Ion energy window for surface without bulk displacement: a wrong attempt and its repair

Problem and premises

Krypton ions strike a growing silver film. Find the range of ion energies in which an ion displaces surface atoms but not bulk atoms.

(P1) An ion of mass m collides with one film atom of mass M. The atom is initially at rest and is treated as free during the collision. The collision is elastic and nonrelativistic.
(P2) E is the kinetic energy of the ion in the frame of the film just before the collision. It is the same whether the struck atom lies at the surface or in the bulk.
(P3) An atom is displaced when the kinetic energy T it receives exceeds a sharp threshold, independent of direction: E_s at the surface, E_b in the bulk, with E_s < E_b. The borderline cases T = E_s and T = E_b are left out of all windows.
(P4) Collisions are head-on unless an angle is stated.

Given masses: m = 83.798 amu (Kr), M = 107.868 amu (Ag). Assumed thresholds: E_s = 12 eV, E_b = 30 eV. All window edges below rest on these assumed values and belong to the model, not to real silver.

Two trial energies are to be classified: E₁ = 12.1 eV and E₂ = 30.3 eV.

1. The attempt (WRONG)

(W1) A surface atom is displaced if it receives more than E_s. A bulk atom stays in place if it receives less than E_b.
(W2) The ion brings the energy E, so compare E with the two thresholds.
(W3) The window is then E_s < E < E_b, that is 12 eV < E < 30 eV. (Wrong.)
(W4) E₁ lies inside this window and displaces surface atoms. E₂ lies above it and displaces bulk atoms. (Both wrong.)

2. The symptom

First sign: neither mass appears in (W3). The attempt gives an arbitrarily light projectile the same window as a krypton ion. That calls for a check of the momentum.

Take the lower edge of (W3), E = E_s. For the atom to reach its threshold there, it must take the whole energy of the ion, and the ion must stop. Then

momentum before = √(2mE),
momentum after = √(2ME),
after/before = √(M/m) = 1.135.

The collision would create 13.5 % of extra momentum, although by (P1) no outside force acts on the pair.

Enforce momentum conservation instead, and the energy balance fails. Let the ion arrive with E₁ and let the atom leave with just E_s. The ion is left with the momentum √(2mE₁) − √(2ME_s), hence with the kinetic energy

K = [√E₁ − √(ME_s/m)]² = 0.20 eV.

The final energy is E_s + K = 12.20 eV, but the ion brought 12.1 eV. A larger recoil makes the mismatch worse: the atom's momentum already exceeds the incoming momentum, so K grows along with T. The displacement claimed for E₁ in (W4) cannot satisfy both conservation laws.

3. The faulty line

The fault is in (W2). The thresholds of (P3) are conditions on T, the energy of the struck atom. E is the energy of a different particle, the ion. Comparing E directly with a threshold sets T = E without saying so, and drops the mass factor that links the two.

Line (W1) is correct. Lines (W3) and (W4) inherit the fault.

4. The mended derivation

Let p = √(2mE) be the magnitude of the incoming momentum, p′ that of the ion afterwards, and P that of the recoiling atom. Let θ be the angle between the recoil and the incoming direction; head-on means θ = 0.

Momentum conservation, by the law of cosines:

p′² = p² − 2pP cos θ + P².   (1)

Energy conservation:

p²/(2m) = p′²/(2m) + P²/(2M).   (2)

Insert (1) in (2) and multiply by 2mM:

P [(m + M)P − 2Mp cos θ] = 0.

The root P = 0 means no collision. The other root, for 0 ≤ θ < π/2, is

P = 2Mp cos θ/(m + M).   (3)

The atom therefore receives

T = P²/(2M) = L E cos²θ,  with L = 4mM/(m + M)².   (4)

L is the transfer factor. Since (m + M)² − 4mM = (M − m)²,

1 − L = [(M − m)/(M + m)]².   (5)

So 0 < L ≤ 1, with L = 1 if and only if m = M. In a head-on collision T = LE, and the ion keeps (1 − L)E.

Now apply (W1) to T = LE. A surface atom is displaced if LE > E_s. A bulk atom stays if LE < E_b. Dividing by L gives the window

E_s/L < E < E_b/L.   (6)

Checks:
• By (4), LE is the largest transfer at any angle. Below E_s/L no collision displaces a surface atom, and below E_b/L none displaces a bulk atom. Oblique collisions leave the upper bound intact.
• For m = M, (6) reduces to (W3), and the momentum ratio of section 2 becomes 1. The attempt solved the equal-mass problem.
• For m/M → 0, L → 0 and both edges grow without bound. The missing mass dependence is restored.

Result (6) holds under premises (P1) to (P4).

5. Size of the error for krypton on silver

The given masses yield L = 0.9842.

Lower edge: wrong 12 eV, mended 12.19 eV, shift 0.19 eV.
Upper edge: wrong 30 eV, mended 30.48 eV, shift 0.48 eV.
Width: wrong 18.00 eV, mended 18.29 eV.

Both edges and the width must be raised by the same fraction of their wrong values,

δ = 1/L − 1 = (M − m)²/(4mM) = 1.60 %.   (7)

This fraction depends on the masses and not on the assumed thresholds. The ratio of the edges is E_b/E_s in both versions, so a check of that ratio cannot expose the slip.

Both trial verdicts are reversed:
• E₁ transfers LE₁ = 11.91 eV, less than E_s. No surface atom is displaced.
• E₂ transfers LE₂ = 29.82 eV, between E_s and E_b. Surface atoms are displaced and bulk atoms are not.

The attempt misjudges two strips, E_s < E < E_s/L and E_b < E < E_b/L. The midpoint of the wrong window, 21.0 eV, lies in neither, so a check there would also miss the slip.

The error in the edges is smaller than the momentum excess of section 2. To see why, put r = √(M/m). The momentum excess is r − 1, while (7) becomes

δ = (r − 1)² (r + 1)²/(4r²).

As r → 1, δ/(r − 1)² → 1. The symptom is of first order in the mass mismatch and the error of second order.

6. The same slip with lighter ions

Keep the silver mass and the assumed thresholds, and change the given ion mass. The attempt returns 12 to 30 eV each time. Equation (6) gives:

Ar⁺, m = 39.948 amu: L = 0.789, window 15.2 to 38.0 eV.
Ne⁺, m = 20.180 amu: L = 0.531, window 22.6 to 56.5 eV.
He⁺, m = 4.0026 amu: L = 0.138, window 87.0 to 217.4 eV.

The wrong and mended windows have no energy in common once E_s/L ≥ E_b, that is L ≤ E_s/E_b. Put s = √(1 − E_s/E_b). For m < M, (5) turns the condition into (M − m)/(M + m) ≥ s, or

m ≤ M(1 − s)/(1 + s) = 13.7 amu.

Helium ions fall below this mass. For them, no energy in the wrong window displaces a surface atom of the model film.

The mended window coincides with the wrong one only at m = M, and it climbs and widens ever faster as the ion gets lighter. The curves are the two edges of (6) against the ion mass for M = 107.868 amu, and the horizontal lines are the wrong edges, the assumed thresholds E_s = 12 eV and E_b = 30 eV. At the vertical line, m = 13.7 amu, the mended lower edge crosses the wrong upper edge, so for lighter ions the two windows have no energy in common.

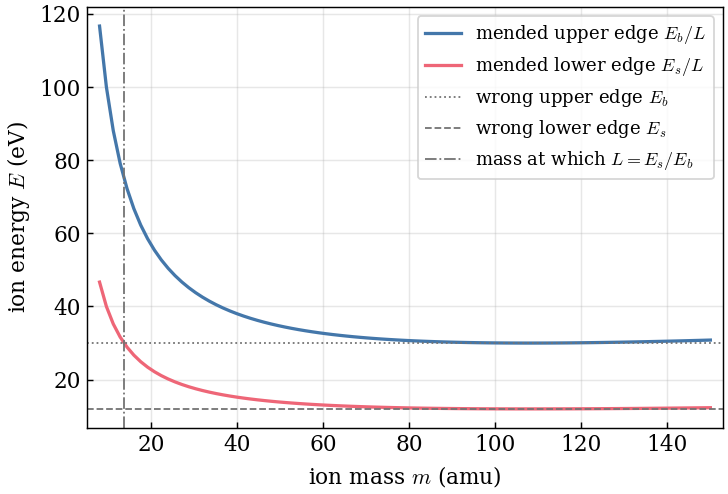

